# The $E\otimes e$ Jahn–Teller problem: orbital angle from bond lengths and the quadrant of the arctangent

## Statement

**Premises.** One electron occupies the $e_g$ doublet of an isolated octahedron, as in a high-spin $d^4$ ion, and its spin is a spectator. The ligands are classical and at rest on the Cartesian axes. Opposite bonds are equal, and the mean bond length $\bar d$ is held fixed. The coupling is linear in the distortion and the elastic energy is harmonic.

Without their common normalisation factor, the angular parts of $|3z^2-r^2\rangle$ and $|x^2-y^2\rangle$ are

$$u=\frac{3z^2-r^2}{2r^2},\qquad v=\frac{\sqrt3\,(x^2-y^2)}{2r^2}.$$

The Pauli matrices act in the ordered basis $(u,v)$. The bond lengths $d_x,d_y,d_z$ define the amplitude $Q>0$ and the angle $\theta$ of the distortion:

$$Q_2=d_y-d_x=Q\sin\theta,\qquad Q_3=\frac{2d_z-d_x-d_y}{\sqrt3}=Q\cos\theta. \tag{1}$$

With $g>0$ and $K>0$, the Hamiltonian is

$$H=-g\,(Q_3\sigma_z+Q_2\sigma_x)+\frac{K}{2}\,(Q_2^2+Q_3^2). \tag{2}$$

**Result.** The lower energy surface has a circular trough at $Q=g/K$, with energy gain $E_{\rm JT}=\tfrac{1}{2}(g^2/K)$ and level splitting $2g^2/K$. The occupied orbital is

$$|\psi(\theta)\rangle=\cos\frac\theta2\,|3z^2-r^2\rangle+\sin\frac\theta2\,|x^2-y^2\rangle. \tag{3}$$

Let the long bond $l$ lie along $y$, the short bond $s$ along $x$ and the medium bond $m$ along $z$, with $l\ge m\ge s$ and $l>s$. Then

$$\tan\theta=\frac{\sqrt3\,(l-s)}{2m-l-s},\qquad \theta=\frac\pi2+\arctan\frac{l+s-2m}{\sqrt3\,(l-s)}, \tag{4}$$

and $\pi/3\le\theta\le2\pi/3$. The first form requires $2m\ne l+s$. Throughout, $\arctan$ is the principal value, between $-\pi/2$ and $\pi/2$.

**Model octahedra.** Two model MnO$_6$ octahedra of the rare-earth manganite type serve as examples, B being more strongly distorted than A. Their bond lengths are assumed:

| Model | $l$ (Å) | $m$ (Å) | $s$ (Å) |
|---|---|---|---|
| A | 2.15 | 1.95 | 1.90 |
| B | 2.22 | 1.94 | 1.90 |

Both have an assumed coupling $g$ = 1.5 eV/Å. Each is assumed to lie in its own trough, which fixes $K=g/Q$. All numbers below belong to these models and not to a particular compound.

## A wrong attempt

**The following attempt, made for model B, is wrong, and so is its answer.**

**Line 1.** Equation (1) gives $Q_2$ = 0.320 Å and $Q_3$ = −0.139 Å.

**Line 2.** A trial orbital $\psi(\varphi)$ of the form (3) has $\langle\sigma_z\rangle=\cos\varphi$ and $\langle\sigma_x\rangle=\sin\varphi$. Its energy is

$$E(\varphi)=-g\,(Q_3\cos\varphi+Q_2\sin\varphi)+\frac{K}{2}\,Q^2. \tag{5}$$

**Line 3.** The condition $dE/d\varphi=0$ gives $\tan\varphi=Q_2/Q_3$ = −2.31.

**Line 4.** The occupied orbital therefore has the angle $\varphi_{\rm w}=\arctan(Q_2/Q_3)$ = -66.6°.

**Line 5 (wrong answer).** The orbital is 0.836 $|3z^2-r^2\rangle$ − 0.549 $|x^2-y^2\rangle$, with a $3z^2-r^2$ weight of 69.9%.

## The symptom

**The orbital of line 5 avoids the long bond, and its energy lies above that of the undistorted octahedron.**

On the $z$, $y$ and $x$ axes, the pair $(u,v)$ takes the values $(1,0)$, $(-\tfrac12,-\tfrac{\sqrt3}2)$ and $(-\tfrac12,\tfrac{\sqrt3}2)$. Squaring $u\cos(\varphi/2)+v\sin(\varphi/2)$ gives the angular density along axis $i$, in units of the peak density of $u$:

$$w_i(\varphi)=\tfrac12\left[1+\cos(\varphi-\theta_i)\right],\qquad \theta_z=0,\quad\theta_y=\tfrac{2\pi}3,\quad\theta_x=-\tfrac{2\pi}3. \tag{6}$$

In particular, $w_z=\cos^2(\varphi/2)$ equals the $3z^2-r^2$ weight.

At $\varphi_{\rm w}$ the density is 0.003 along the long bond, 0.699 along the medium bond and 0.798 along the short bond. Yet for $g>0$, Eq. (2) makes an elongation along $z$ favour $|3z^2-r^2\rangle$, the orbital that points along the long bond.

The energy confirms the fault. Equation (5) gives $E(\varphi_{\rm w})$ = +0.785 eV, whereas the undistorted octahedron has zero energy and a ground state in the trough has $-E_{\rm JT}$.

## The faulty line

**Line 4 is at fault: for $2m-l-s<0$ it selects the maximum of $E(\varphi)$.**

The tangent has period $\pi$, so line 3 has two solutions on the circle, $\theta$ and $\theta-\pi$. By Eq. (1),

$$E(\varphi)=-gQ\cos(\varphi-\theta)+\frac{K}{2}\,Q^2,\qquad \frac{d^2E}{d\varphi^2}=gQ\cos(\varphi-\theta).$$

The first solution is the minimum and the second is the maximum. A principal arctangent has a positive cosine, while $\cos\theta=Q_3/Q$ has the sign of $2m-l-s$. For $Q_3<0<Q_2$, the point $(Q_3,Q_2)$ lies in the second quadrant, and line 4 returns the fourth-quadrant angle

$$\varphi_{\rm w}=\theta-\pi.$$

## The mended derivation

**1. Sign of the coupling.** Let a change $\delta_i=d_i-\bar d$ of bond $i$ contribute $-\lambda\delta_iP_i$ to the Hamiltonian. Here $\lambda>0$, and $P_i$ projects on the orbital directed along that bond: $3x^2-r^2$, $3y^2-r^2$ or $3z^2-r^2$. Up to a sign these orbitals are $\psi(\theta_i)$, so

$$P_i=\tfrac12\left(1+\sigma_z\cos\theta_i+\sigma_x\sin\theta_i\right).$$

Since $\sum_i\delta_i=0$,

$$-\lambda\sum_i\delta_iP_i=-\frac{\sqrt3\,\lambda}{4}\left[\frac{2\delta_z-\delta_x-\delta_y}{\sqrt3}\,\sigma_z+(\delta_y-\delta_x)\,\sigma_x\right].$$

This is the coupling in Eq. (2), with $g=\sqrt3\,\lambda/4$ and with the sign of $Q_2$ chosen in Eq. (1).

**2. Eigenstates.** The coupling equals $-gQ(\sigma_z\cos\theta+\sigma_x\sin\theta)$. The angle-difference formulas give

$$\begin{pmatrix}\cos\theta&\sin\theta\\ \sin\theta&-\cos\theta\end{pmatrix}\begin{pmatrix}\cos(\theta/2)\\ \sin(\theta/2)\end{pmatrix}=\begin{pmatrix}\cos(\theta/2)\\ \sin(\theta/2)\end{pmatrix}.$$

The matrix is traceless, so its other eigenvalue is $-1$. The two energy surfaces are

$$E_\mp=\mp gQ+\frac{K}{2}\,Q^2,$$

and the orbital (3) belongs to the lower one, $E_-$.

**3. Trough.** The condition $dE_-/dQ=0$ gives $Q=g/K$. There $E_-=-\tfrac{1}{2}(g^2/K)$ and $E_+-E_-=2g^2/K$. Neither energy depends on $\theta$, so the minimum is a circle, and the bond lengths specify the point on it.

**4. Quadrant.** Because $Q_2=l-s>0$, the angle lies between $0$ and $\pi$. The cotangent is one-to-one on this interval, and $\cot\theta=Q_3/Q_2$ gives

$$\theta=\frac\pi2-\arctan\frac{Q_3}{Q_2}.$$

Inserting $Q_3=(2m-l-s)/\sqrt3$ proves Eq. (4). The ordering $s\le m\le l$ implies $|2m-l-s|\le l-s$. Hence $|Q_3/Q_2|\le1/\sqrt3$ and $|\theta-\pi/2|\le\pi/6$.

**5. Check against the bonds.** Inverting Eq. (1) gives $\delta_i=(Q/\sqrt3)\cos(\theta-\theta_i)$, and Eq. (6) becomes

$$w_i(\theta)=\frac12+\frac{\sqrt3\,\delta_i}{2Q}.$$

The densities of the occupied orbital are thus ordered like the bond lengths.

For model B the mended angle is $\theta$ = 113.4°. The orbital is 0.549 $|3z^2-r^2\rangle$ + 0.836 $|x^2-y^2\rangle$, and its density is largest along the long bond.

## Size of the error

**The wrong orbital is orthogonal to the right one. Each axial density $w_i$ is replaced by $1-w_i$, and the energy is too high by $2gQ$, which is $4E_{\rm JT}$ in the trough.**

The overlap of two orbitals of the form (3) is $\cos[(\varphi-\theta)/2]$, which vanishes at $\varphi=\theta-\pi$. The wrong orbital is therefore the upper eigenstate, with energy $E_+=3E_{\rm JT}$ in the trough in place of $-E_{\rm JT}$. The shift by $\pi$ also reverses the cosine in Eq. (6), which turns $w_i$ into $1-w_i$.

Model A has $Q$ = 0.265 Å and $K$ = 5.67 eV/Å². Model B has $Q$ = 0.349 Å and $K$ = 4.30 eV/Å². Both have $2m-l-s<0$, so the slip affects both.

Line 4 chooses between the two stationary points of the trial energy $E(\varphi)$ of Eq. (5), which is plotted for both models with their bond lengths held fixed and $g$ = 1.5 eV/Å. The right angles, 109.1° for A and 113.4° for B, lie at the minima, where the energy is $-E_{\rm JT}$. The principal arctangent lands half a turn away, on the maxima, which lie $3E_{\rm JT}$ above the energy of the undistorted octahedron.

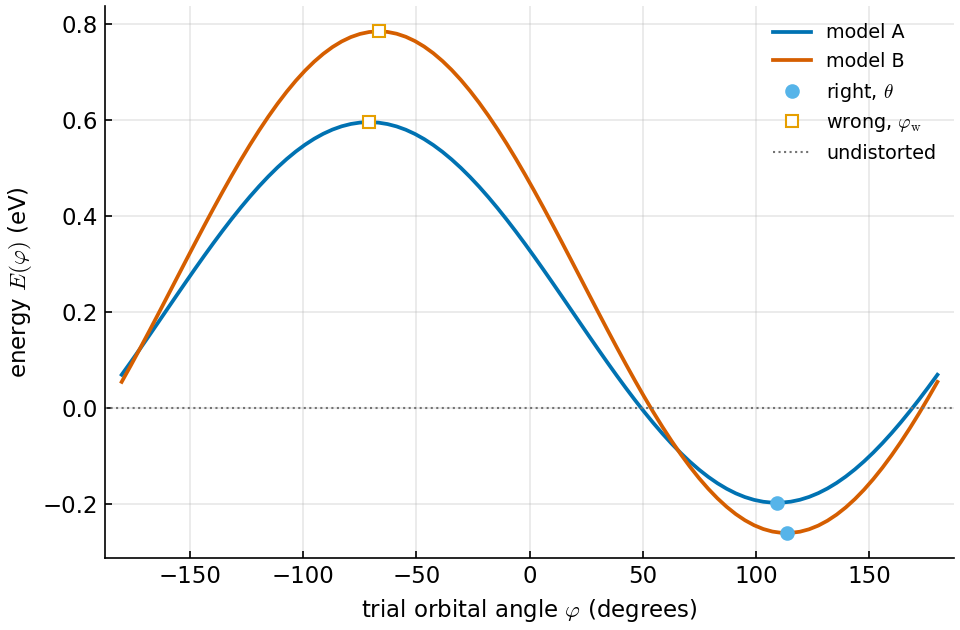

| Quantity | A, right | A, wrong | B, right | B, wrong |
|---|---|---|---|---|
| Orbital angle (degrees) | 109.1 | -70.9 | 113.4 | -66.6 |
| $w_y$, long bond | 0.991 | 0.009 | 0.997 | 0.003 |
| $w_z$, medium bond | 0.336 | 0.664 | 0.301 | 0.699 |
| $w_x$, short bond | 0.173 | 0.827 | 0.202 | 0.798 |
| Energy (eV) | -0.198 | 0.595 | -0.262 | 0.785 |

The energy error is 0.79 eV for A and 1.05 eV for B. At equal $g$ it is proportional to $Q$, so it is larger in the more distorted octahedron by the factor 1.32.

The slip also reverses the comparison between the two models. From A to B the $3z^2-r^2$ weight falls by 3.5 percentage points, whereas the wrong quadrant makes it rise by the same amount.